Question: Why does the Pauli principle give a tetrahedron, and why two of them in an octet?

I have read that four electrons of the same spin in s, px, py, pz are most likely to be found at the corners of a regular tetrahedron, with no repulsion in the argument. The filled shell has a spherical density, so where does the shape come from? Does the same reasoning give the sp and sp² angles? And how does it lead to Linnett's double quartet in HF, H₂O, NH₃ and CH₄?

Answer

The shape lies in the joint probability of the electrons, which depends on the angles between them even when the one-electron density is spherical. I derive its maximum first by geometry and then by operator algebra.

Premises and conventions

Put N = d + 1 electrons of the same spin in one s orbital and d p orbitals: pz for d = 1, px and py for d = 2, all three for d = 3. The state is their single Slater determinant. Let n be the unit vector giving an electron's direction, and u its projection on the d occupied p axes. Then |u| ≤ 1, and u = n for d = 3. The orbitals are

s = Rₛ(r)/√(4π),  pⱼ = Rₚ(r) √3 uⱼ/√(4π).

Place all electrons at one radius r at which neither radial function vanishes. The determinant then contains the common factor RₛRₚᵈ, which cancels on normalising the distribution of directions. That distribution, P, is the one belonging to the determinant of the orthonormal angular functions. Define

W = (4π)ᴺ P,

so that independent, uniformly distributed electrons would have W = 1.

Derivation 1: the determinant is a volume

Taking the constants out of the columns, the angular wave function is

Ψ = 3^(d/2) D/√[N! (4π)ᴺ],

where D is the determinant whose i-th row is (1, uᵢ). Subtract the first row from the others and expand along the first column. What remains is the d × d determinant of the edge vectors uᵢ − u₁. Its magnitude is d! V, where V is the length, area or volume of the segment, triangle or tetrahedron with corners uᵢ. Hence

W = 3ᵈ (d!)² V²/N!.  (1)

For four electrons this is W = (81/2)V². It vanishes when two electrons meet, and also whenever all four lie in a plane.

We now need the largest V, called M(d), for corners in the d-dimensional unit ball. For d = 1 the corners are the two ends of a diameter, so M(1) = 2.

For d = 2 or 3, choose any corner as the apex. The others form a base lying in a line or plane at some distance t from the centre. This cuts the ball in a section of radius √(1 − t²), so the base measures at most M(d − 1)(1 − t²)^((d−1)/2). The height is at most 1 + t. Since V is base times height divided by d,

V ≤ M(d − 1) f(t)/d,  f(t) = (1 + t)(1 − t²)^((d−1)/2).

Base and apex can be chosen separately, so this bound is reached for each t. The derivative

f′(t) = (1 − dt)(1 + t)(1 − t²)^((d−3)/2)

changes from positive to negative at t = 1/d, which is therefore the maximum. It gives M(2) = 3√3/4 and M(3) = 8√3/27.

At the maximum the apex is a unit vector perpendicular to the base, on the far side of the centre. Its scalar product with each base corner is −t = −1/d. Any corner could have been chosen as the apex, so

|uᵢ| = 1 and uᵢ·uⱼ = −1/d for i ≠ j.  (2)

The same holds for the diameter found for d = 1. Since |uᵢ| = 1 means that nᵢ lies wholly along the occupied axes, (1) and (2) give these most probable arrangements:

sp: opposite poles, angle 180°, W = 6
sp²: equilateral triangle in the xy plane, angle 120°, W = 81/8 ≈ 10.1
sp³: regular tetrahedron, angle 109.47°, W = 32/3 ≈ 10.7

Derivation 2: remove the electrons one at a time

Let aₛ and a = (a₁, …) be the anticommuting annihilation operators of the angular orbitals, and let |Φ⟩ be the state with all N filled. The operator that removes an electron at direction n is

ψ(n) = (aₛ + √3 u·a)/√(4π),

and the joint probability is P = ‖∏ᵢ ψ(nᵢ)|Φ⟩‖²/N!.

Introduce the rescaled operator

b(u) = (aₛ + √d u·a)/√N.

It annihilates the hybrid h(u) = (s + √d u·p)/√N, where s and p now denote the angular functions. Two such hybrids have the overlap

S(u, u′) = (1 + d u·u′)/N.  (3)

Each annihilator squares to zero, so every surviving term in a product of N operators contains aₛ once and each p annihilator once. Replacing √3 by √d therefore changes the product by a constant factor, and

W = C ‖∏ᵢ b(uᵢ)|Φ⟩‖²,  C = (3/d)ᵈ Nᴺ/N!.

A unitary change of orbitals within a filled shell changes |Φ⟩ by a phase. We may thus use the basis obtained by Gram–Schmidt orthogonalisation of h(u₁), h(u₂), … in that order. Let qᵢ be the squared length of the part of h(uᵢ) orthogonal to the earlier hybrids.

The first operator empties the first basis orbital, with amplitude √q₁. The second has a component along that orbital, which now gives zero, and a component √q₂ along the second basis orbital, which it empties. Continuing in this way,

W = C ∏ᵢ qᵢ.  (4)

If the hybrids are linearly dependent, one qᵢ is zero and so is W.

A projection cannot lengthen a vector, so by (3)

qᵢ ≤ (1 + d|uᵢ|²)/N ≤ 1.

Hence W ≤ C, with equality if and only if all the hybrids are normalised and mutually orthogonal. By (3) this means |uᵢ| = 1 and 1 + d uᵢ·uⱼ = 0, which is condition (2) again.

Such directions exist: the two poles, three equally spaced directions on the equator, and the four vectors (1, 1, 1), (1, −1, −1), (−1, 1, −1), (−1, −1, 1) divided by √3. The peak heights are C = 6, 81/8 and 32/3, as in the first derivation. The most probable directions are thus those whose hybrids are orthogonal.

For d = 3 we have ψ = b/√π, and stopping the removal early gives the reduced distributions. One removal gives the uniform density 1/π electrons per unit solid angle. Two removals, divided by the 4 × 3 ordered pairs, give the distribution of a pair at angle γ, relative to an independent pair:

g(γ) = (4/3)[1 − (1 + 3 cos γ)²/16].

This is zero at contact, peaks at 4/3 at the tetrahedral angle, and equals 1 for opposite directions.

Stopping after two removals already reveals the shape that the uniform one-electron density hides, as the plot of g(γ) for d = 3 and equal radii shows. Compared with an independent pair, two electrons of the same spin are rarely found at small angles and are more often found near 109.47°. The maximum is broad, so the tetrahedral angle is the most probable one but is far from rigidly fixed.

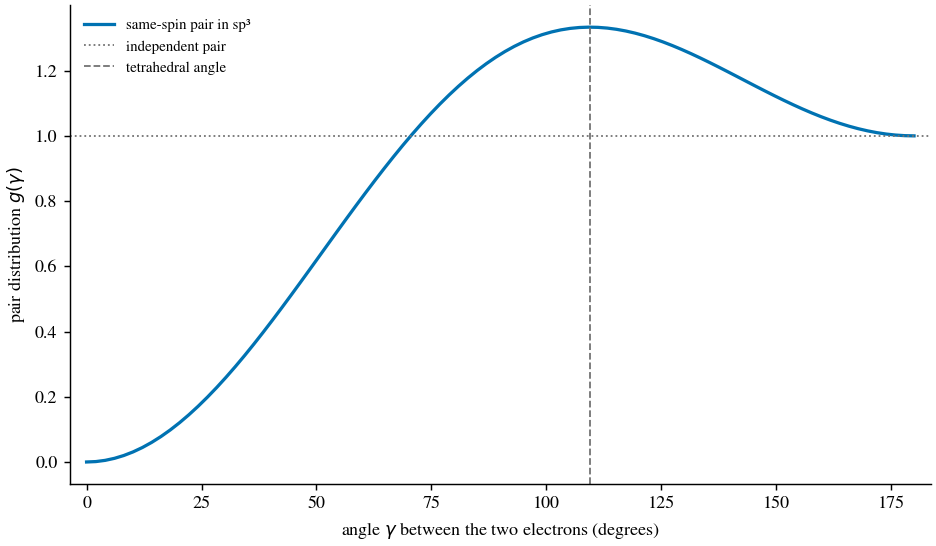

The octet: two quartets

Fill the four orbitals with both spins, and take electrons 1 to 4 to have spin up and 5 to 8 spin down. The 8 × 8 determinant is block diagonal, so the normalised distribution for this spin assignment is

W(octet) = W(↑) W(↓) = (81/2)² V(↑)² V(↓)².  (5)

The operator route gives the same product, because removing up-spin electrons leaves the down-spin shell filled.

Each factor peaks at a regular tetrahedron: this is the double quartet. Rotating one quartet alone leaves its volume unchanged. Coincident tetrahedra (four pairs) and interpenetrating ones (the corners of a cube) therefore have the same probability density, as does every other relative orientation. Antisymmetry in this shell fixes the shape of each quartet and leaves three relative rotation angles free.

Pinning the quartets: HF, H₂O, NH₃, CH₄

Model the series as a central octet with k = 1, 2, 3, 4 ligands. Assume that the orbitals stay as above, that each ligand holds one electron of each spin on its bond direction, and that the bond directions take the values allowing the largest W. By (2) these directions t₁, …, tₖ are corners of a regular tetrahedron. The resulting bond angle of 109.47° for k ≥ 2 is the model's.

Pinning empties k orthonormal hybrids of each spin. The remaining electrons of either spin have the density

ρ(n) = ⟨ψ†ψ⟩ = (1/π)[1 − Σₐ (1 + 3 n·tₐ)²/16],

with the sum over a = 1, …, k. It integrates to 4 − k, and reaches its upper bound 1/π where n·tₐ = −1/3 for every bond.

HF (k = 1). The maxima form a ring. Each spin places an equilateral triangle on it, and the twist χ between the two triangles is free.

H₂O (k = 2). The maxima are the two points n = −(t₁ + t₂)/2 ± (√3/2) t₁ × t₂. They are the same for both spins, so the most probable quartets coincide, giving two bond pairs and two lone pairs.

NH₃ (k = 3). The three conditions have the single solution n = −(t₁ + t₂ + t₃), giving one lone pair.

CH₄ (k = 4). All four corners are pinned and ρ = 0.

To decide the twist left free in the HF model, add Coulomb repulsion, treating the electrons as point charges on the two rigid triangles. Terms within a triangle, or involving the pinned pair, do not depend on χ and are dropped. The ring has radius (2√2/3)r, so two points on it separated by azimuth Δ lie a distance (4√2/3)r sin(Δ/2) apart. Each separation Δ = χ + 2πm/3, with m = 0, 1, 2, occurs three times. In units of e²/(4πε₀r),

U(χ) = [9/(4√2)] Σₘ 1/sin(χ/2 + mπ/3),  0 < χ < 2π/3.

Each term is strictly convex, and the sum is symmetric about χ = π/3. The minimum is therefore the staggered arrangement, χ = 60°, with U = 7.95. In this model the six nonbonding electrons alternate in spin around the ring.

What each route assumes

Both assume a single determinant of one s and d p orbitals, a common radial function for the p orbitals, and equal radii. Neither uses a Hamiltonian, so (2) locates a maximum of probability without any statement about energy.

The first route uses the fact that the angular functions are a constant and the Cartesian components of u. The rest is Euclidean geometry, with orthonormality entering through the height of the peak. For unequal radii with Rₛ(rᵢ) ≠ 0, dividing each row by Rₛ(rᵢ) gives a volume with corners [Rₚ(rᵢ)/Rₛ(rᵢ)]uᵢ. The equal-radius premise gives these corners a common scale.

The second route uses anticommutation, the invariance of a filled shell under unitary mixing, and the overlap (3). Its hybrids are constructed from the removal operator, so no set of directed orbitals is postulated. It yields an upper bound, and needs an explicit set of directions to show that the bound is reached.

The factorisation in (5) assumes one determinant of orbitals with definite spin, and the block structure holds whatever their spatial form. Ligands can thus orient both quartets while leaving them statistically independent. A statistical correlation between the quartets requires a state beyond one such determinant.